## Slump of a hot SnBi paste deposit

**Problem.** A cylindrical deposit of a model low-density SnBi paste is heated, with the alloy still unmelted. Its initial height is $H$ = 100 µm and its initial diameter is $D$ = 300 µm. The assumed paste density is $\rho$ = 4000 kg/m³, and the assumed hot yield stress in shear is $Y$ = 0.5 Pa. Take $g$ = 9.81 m/s².

Find (a) the final height, (b) the final base diameter, and (c) the greatest initial height that does not slump.

**Model.** The paste is incompressible with constant $\rho$ and $Y$. Horizontal layers stay horizontal and circular, and each carries a uniform vertical stress. Base friction, surface tension and inertia are set to zero. A layer spreads while its maximum shear stress exceeds $Y$ and stops when that stress has fallen to $Y$.

## Solution

### Step 1: Which layers yield?

*Pause and predict: does flow begin at the top or at the bottom?*

Label each layer by its initial depth $z$ below the top. The weight above it gives a compressive stress $p=\rho gz$, measured relative to ambient pressure. The lateral stress is zero on the same scale. On a plane inclined at angle $\theta$ to the horizontal, the shear stress has magnitude $\tfrac12 p\,|\sin 2\theta|$, so its maximum is

$$\tau=\frac{\rho gz}{2}.$$

This is largest at the bottom. Layers with $\tau>Y$ lie deeper than

$$h_0=\frac{2Y}{\rho g}=2sH,\qquad s=\frac{Y}{\rho gH}.$$

If $s\ge\tfrac12$, no layer exceeds the yield stress and the height stays $H$. Here

$\rho gH$ = (4000 kg/m³)(9.81 m/s²)(100 µm) = 3.92 Pa,

$s$ = (0.5 Pa)/(3.92 Pa) = 0.127.

Since $s<\tfrac12$, the deposit slumps.

### Step 2: How far does a layer spread?

*Pause and predict: what happens to the stress in a layer when its area doubles?*

The weight above a given layer is conserved, so doubling the area halves the stress. With initial area $A_0$ and final area $A$, spreading stops when

$$\frac{\rho gzA_0}{2A}=Y\quad\Rightarrow\quad\frac{A}{A_0}=\frac{z}{2sH}.$$

Conservation of volume thins a layer of initial thickness $dz$ to

$$dz_f=\frac{A_0}{A}\,dz=\frac{2sH}{z}\,dz.$$

### Step 3: Add the layers

*Pause and predict: which part keeps its original thickness?*

The unyielded top keeps its thickness $2sH$. Adding the thinned layers gives, for $s<\tfrac12$,

$$H_f=2sH+\int_{2sH}^{H}\frac{2sH}{z}\,dz=2sH\,[1-\ln(2s)].$$

**(a)** The unyielded thickness is $2sH$ = 25.5 µm, so

$H_f$ = (25.5 µm)[1 − ln(0.255)] = **60.3 µm**.

The height loss is $H-H_f$ = 39.7 µm.

**(b)** The bottom layer has $z=H$, so its area grows by the factor $1/(2s)$ and its diameter by the square root of that factor:

$D_f=D/\sqrt{2s}$ = (300 µm)/√(0.255) = **594 µm**.

**(c)** *Pause and predict: does this limit depend on the diameter?*

It does not. Setting $s=\tfrac12$ gives

$H_{\max}=2Y/(\rho g)$ = 2(0.5 Pa)/[(4000 kg/m³)(9.81 m/s²)] = **25.5 µm**.

The plot below shows the final height against the initial height, with $\rho$ = 4000 kg/m³, $Y$ = 0.5 Pa and $g$ = 9.81 m/s² held fixed. Up to $H_{\max}$ the deposit keeps its height and the two curves coincide. Beyond it, a taller deposit still ends up taller, but it falls further and further below the no-slump line.

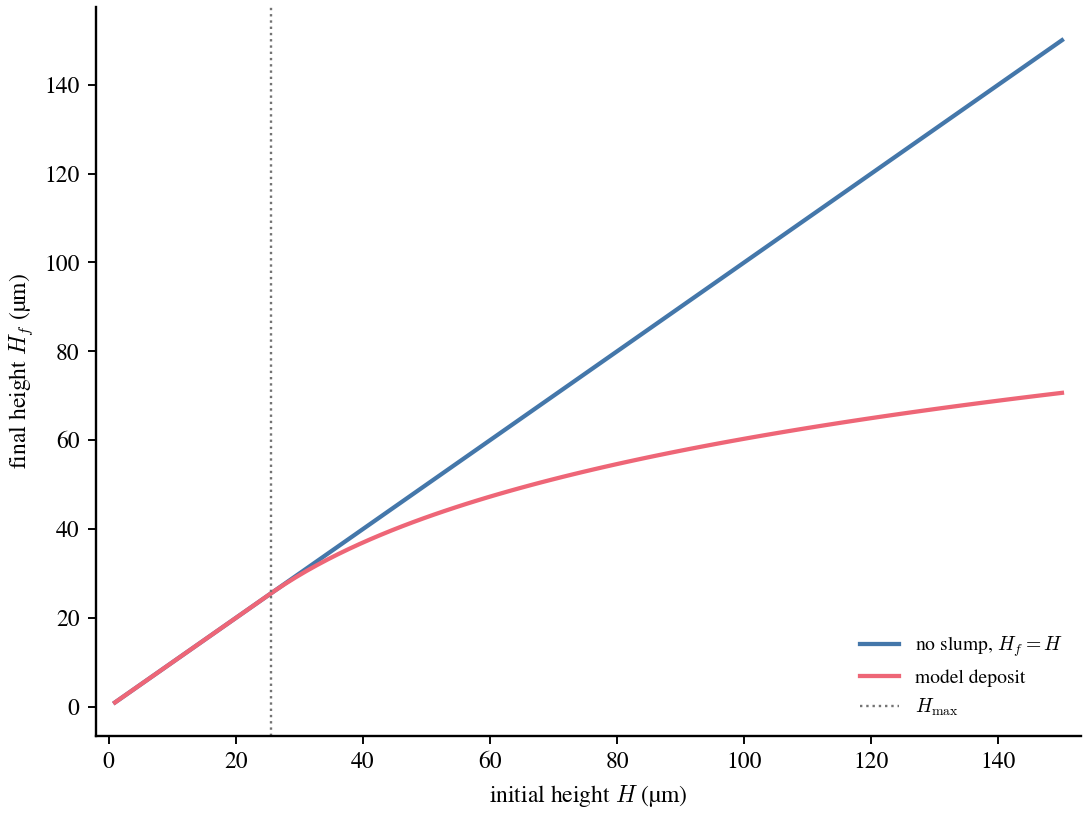

